# What changes the vapour pressure in a die-pad delamination?

## Question

A package is soaked to equilibrium at 30 °C and 60% relative humidity, then heated to 260 °C. It has a closed delamination between die pad and moulding compound. How does the pressure there respond if I change the humidity, gap, polymer or temperatures, one at a time?

## Answer

Take a cavity of fixed volume $V_c$ in equilibrium with a polymer volume $V_p$. Assume no water escapes, no liquid forms, the vapour is ideal, and the dissolved molar concentration obeys Henry's law $C=S(T)p$, with $p$ the water partial pressure. Subscripts 1 and 2 denote soak and peak. Conserving the amount of water, $n=p\,(V_c/RT+SV_p)$, gives

$$p_2=p_1\frac{V_c/(RT_1)+S_1V_p}{V_c/(RT_2)+S_2V_p}.$$

With $r=V_c/V_p$, the fraction of water in the cavity is $f_i=r/(r+RT_iS_i)$. Write $p_1=\phi\,p_{\rm sat}(T_1)$ for soak humidity $\phi$, and $C_{\rm sat}=Sp_{\rm sat}$. A large reservoir ($r\to0$) gives $p_2=p_1S_1/S_2$, which equals $\phi\,p_{\rm sat}(T_2)$ if $C_{\rm sat}$ is constant.

Let $p_{\rm sat}\propto e^{-L/RT}$ and $S\propto e^{Q/RT}$, with constant heats of vaporisation $L$ and desorption $Q$. The numbers below belong to a model with these assumed parameters:

- $p_{\rm sat}(T_1)$ = 4 kPa;
- $L=Q$ = 40 kJ/mol, making $C_{\rm sat}$ constant, at 500 mol/m³;
- a 1 µm gap under 200 µm of polymer of equal area.

Then $p_2$ = 2.24 MPa, against 2.26 MPa for a large reservoir. The polymer keeps nearly all the water: $f_1$ = 1.59 × 10⁻⁵ and $f_2$ = 0.00841.

### Reasoning

**Humidity.** Since $n\propto\phi$, the pressure is proportional to $\phi$.

**Gap.** A wider gap drains the hot polymer further, lowering the pressure. The effect starts weak: $\partial\ln p_2/\partial\ln r=f_1-f_2$ = −0.00840.

**Capacity.** Multiplying $S$ by a constant is equivalent to dividing $r$ by it, so a more absorbent polymer raises the pressure slightly.

**Peak temperature.** Heating lowers the solubility and warms the gas, both raising the pressure:

$$\frac{\partial\ln p_2}{\partial T_2}=(1-f_2)\frac{Q}{RT_2^2}+\frac{f_2}{T_2},$$

or 1.68% per kelvin.

**Soak temperature.** A warmer soak leaves the dissolved amount $\phi C_{\rm sat}V_p$ unchanged and adds a little vapour, so $p_2$ barely rises.

**Heat of desorption.** At fixed $S_1$, a larger $Q$ lowers $S_2$ and expels more water:

$$\frac{\partial\ln p_2}{\partial Q}=\frac{1-f_2}{R}\left(\frac1{T_1}-\frac1{T_2}\right),$$

or 17.0% per kJ/mol.

### Calculation

The full balance gives:

| Change | $p_2$ (MPa) | Response (%) | $p_2/p_{\rm sat}(T_2)$ |
|---|---|---|---|
| Humidity 85% | 3.17 | +41.7 | 0.843 |
| Gap doubled | 2.22 | −0.833 | 0.590 |
| Gap 100 µm | 1.22 | −45.4 | 0.325 |
| Capacity doubled | 2.25 | +0.422 | 0.597 |
| Peak 240 °C | 1.58 | −29.5 | 0.596 |
| Soak 85 °C | 2.24 | +0.0138 | 0.595 |
| $Q$ = 42 kJ/mol | 3.14 | +40.3 | 0.835 |

The widest gap matters because its cavity takes 46% of the water. The warmer soak multiplies $p_1$ by 11.4, but $S_1$ falls by the same factor.

The gap is varied in the plot of $p_2$ under 200 µm of polymer, for the base case (soak at 30 °C and 60% humidity, peak at 260 °C, $Q$ = 40 kJ/mol) and for four of the changes in the table. Narrow gaps lie on the large-reservoir plateau, whose height depends on humidity, peak temperature and $Q$, but not on capacity. The base pressure falls to about half its plateau value at 118 µm, where the cavity takes half the water, and doubling the capacity moves this fall to twice the gap.

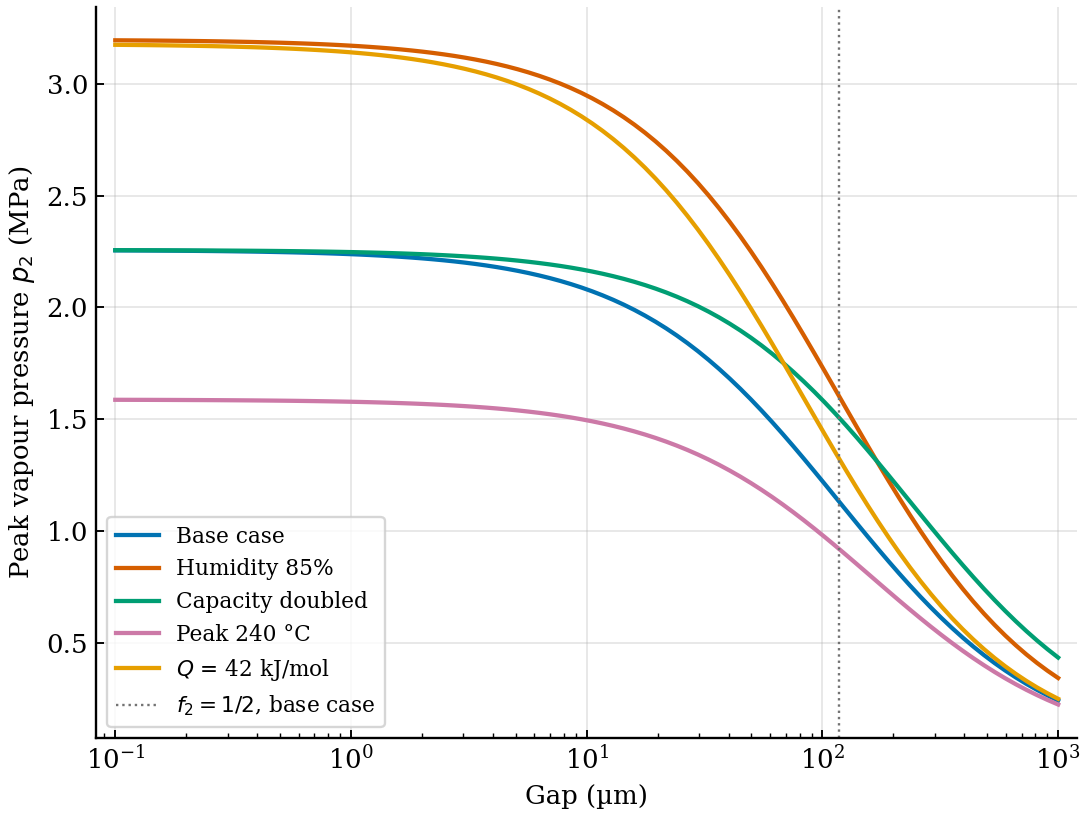

The last column stays below 1, consistent with no liquid. Setting $p_2=p_{\rm sat}(T_2)$ in the balance locates the onset of condensation: the hot $C_{\rm sat}$ must fall to $C^*=n/V_p-r\,p_{\rm sat}(T_2)/(RT_2)$. This happens at

$$Q^*=L+\frac{R\ln[C_{\rm sat}(T_1)/C^*]}{1/T_1-1/T_2},$$

or 43.1 kJ/mol. Beyond it, while liquid and vapour coexist, the pressure stays at $p_{\rm sat}(T_2)$ = 3.76 MPa.